\section*{Threshold shift from Poisson traps with exponential single-trap shifts}

\subsection*{Model and conventions}

SiGe-channel pMOSFET, thin Si cap between channel and gate dielectric. Hole traps in the dielectric are neutral when empty and positive when filled. A filled trap moves the threshold voltage $V_{\mathrm{th}}$ to more negative values, so count the shift as
\begin{equation}
V=-\Delta V_{\mathrm{th}}\ge 0 .
\end{equation}

Premises:
\begin{itemize}
\item The number $K$ of filled traps in a device is Poisson distributed with mean $N$.
\item Trap $i$ shifts the threshold by $U_i$, with density $e^{-u/\eta}/\eta$ for $u>0$. The mean $\eta$ refers to the whole stack, cap included.
\item The $U_i$ are independent of each other and of $K$, and they add: $V=\sum_{i=1}^{K}U_i$, with $V=0$ for $K=0$.
\end{itemize}

Model device: gate width $W=40$\,nm, gate length $L=20$\,nm, assumed mean density of filled traps $n_t=5 \times 10^{11}$\,cm$^{-2}$, assumed mean single-trap shift $\eta=5$\,mV. Hence
\begin{equation}
N=n_tWL=4,\qquad \mathrm{E}[V]=N\eta=20\ \mathrm{mV}.
\end{equation}

Wanted: the standard deviation $\sigma$ of $V$ and the margin $M=\mathrm{E}[V]+3\sigma$.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong, and so is its answer.}

Given $K$, the mean shift is $\eta K$. Therefore
\begin{equation}
\mathrm{E}[V^2\,|\,K]=\eta^2K^2 .
\tag{W1}
\end{equation}
For a Poisson number, $\mathrm{E}[K^2]=N+N^2$, so
\begin{equation}
\mathrm{E}[V^2]=\eta^2(N+N^2),\qquad \mathrm{Var}\,V=N\eta^2 .
\tag{W2}
\end{equation}
Answer: $\sigma_{\mathrm w}=\eta\sqrt N=10$\,mV and $M_{\mathrm w}=50$\,mV.

\subsection*{Symptom}

Devices with exactly one filled trap occur with probability $Ne^{-N}$. For them $V=U_1$, and
\begin{equation}
\mathrm{E}[U_1^2]=\int_0^\infty \frac{u^2}{\eta}\,e^{-u/\eta}\,du=2\eta^2 .
\end{equation}
All other devices contribute non-negative amounts to $\mathrm{E}[V^2]$. Thus
\begin{equation}
\mathrm{E}[V^2]\ge 2Ne^{-N}\eta^2 .
\end{equation}
Take $N=0.1$. The bound is $0.181\,\eta^2$, but (W2) gives $0.110\,\eta^2$. The attempt puts the whole population below the contribution of its one-trap devices.

\subsection*{Faulty line}

(W1). It replaces the conditional mean of a square by the square of the conditional mean. The difference is $\mathrm{Var}(V|K)=K\eta^2$, the spread of the single-trap shifts.

\subsection*{Mended derivation}

\textbf{Variance.} For $K=k$ the square of the sum has $k$ diagonal terms of mean $2\eta^2$ and $k(k-1)$ cross terms of mean $\eta^2$:
\begin{equation}
\mathrm{E}[V^2\,|\,K=k]=2k\eta^2+k(k-1)\eta^2=k(k+1)\eta^2 .
\end{equation}
Averaging over $K$,
\begin{equation}
\mathrm{E}[V^2]=\eta^2(N^2+2N),\qquad
\boxed{\mathrm{Var}\,V=2N\eta^2}
\end{equation}
One half comes from the trap number, the other from the single-trap shifts.

\textbf{Density.} Let $g_k$ be the density of $V$ for $K=k\ge1$. Start from $g_1(v)=e^{-v/\eta}/\eta$ and convolve:
\begin{equation}
g_{k+1}(v)=\int_0^v g_k(w)\,g_1(v-w)\,dw
\quad\Rightarrow\quad
g_k(v)=\frac{v^{k-1}e^{-v/\eta}}{\eta^k(k-1)!} .
\end{equation}
The induction step uses $\int_0^v w^{k-1}dw=v^k/k$. Weight with the Poisson probabilities, for $v>0$:
\begin{equation}
f_c(v)=e^{-N-v/\eta}\sum_{k=1}^{\infty}\frac{N^k v^{k-1}}{\eta^k\,k!\,(k-1)!} .
\end{equation}
The modified Bessel function is
\begin{equation}
I_1(z)=\sum_{m=0}^{\infty}\frac{(z/2)^{2m+1}}{m!\,(m+1)!} .
\end{equation}
Set $m=k-1$ and $z=2\sqrt{Nv/\eta}$. The sum becomes $\sqrt{N/(\eta v)}\,I_1(z)$. Devices without a filled trap add a point mass $e^{-N}$ at zero:
\begin{equation}
\boxed{f(v)=e^{-N}\delta(v)+e^{-N-v/\eta}\sqrt{\frac{N}{\eta v}}\;I_1\!\left(2\sqrt{\frac{Nv}{\eta}}\right)}
\end{equation}
The second term applies for $v>0$; the delta function counts with its full weight.

\subsection*{Size of the error}

For every $N>0$,
\begin{equation}
\frac{\sigma_{\mathrm w}}{\sigma}=\frac{\eta\sqrt N}{\eta\sqrt{2N}}=\frac1{\sqrt2},
\end{equation}
so the attempt understates $\sigma$ by $29.3$\,\%. The probability of exceeding a margin $M$ is $P(V>M)=\int_M^\infty f_c(v)\,dv$. For the model device:

\begin{center}
\begin{tabular}{lcc}
 & wrong & mended\\
\hline
$\sigma$ (mV) & $10$ & $14.1$\\
$M$ (mV) & $50$ & $62.4$\\
$P(V>M)$ (\%) & $3.71$ & $1.07$
\end{tabular}
\end{center}

Both probabilities use the mended density. The wrong margin is too small by $12.4$\,mV, and the model devices exceed it $3.48$ times as often as the mended one.

The probability of exceeding a margin falls steadily as the margin grows, and at the wrong margin it is still well above its value at the mended one. The curve shows $P(V>M)$ from the mended density on a logarithmic scale, with $N=4$ and $\eta=5$\,mV held fixed; the vertical lines mark the two margins.

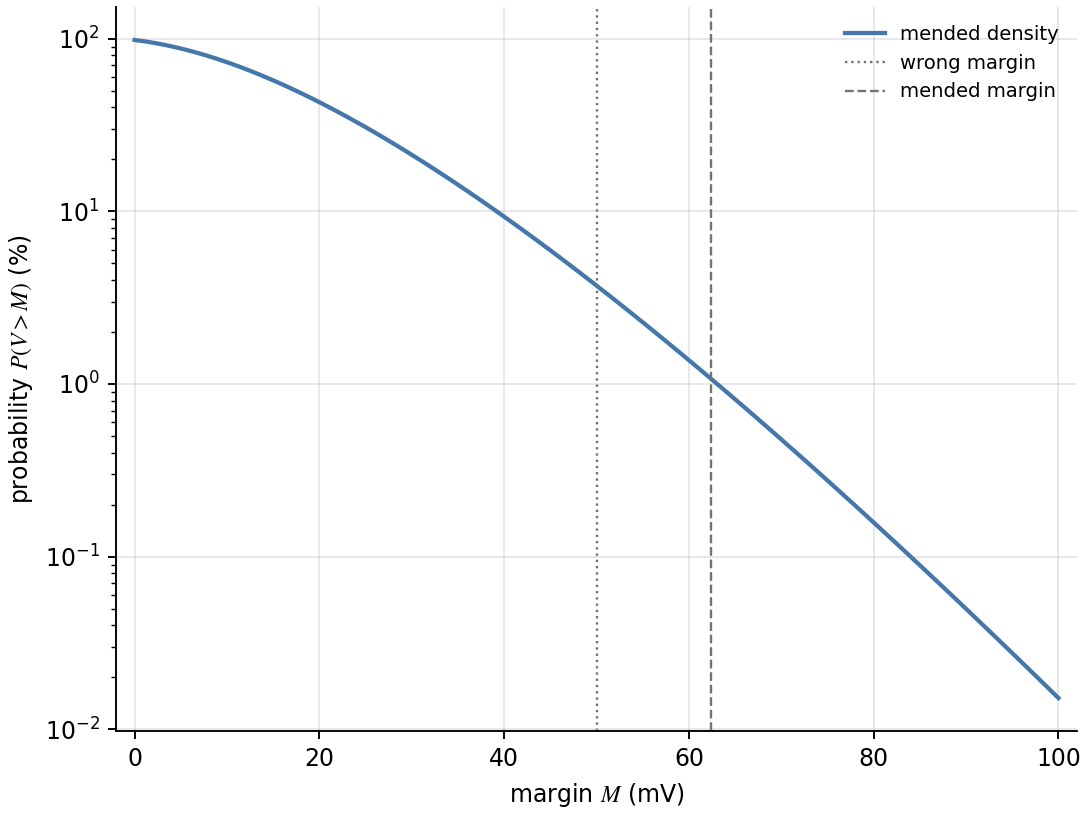

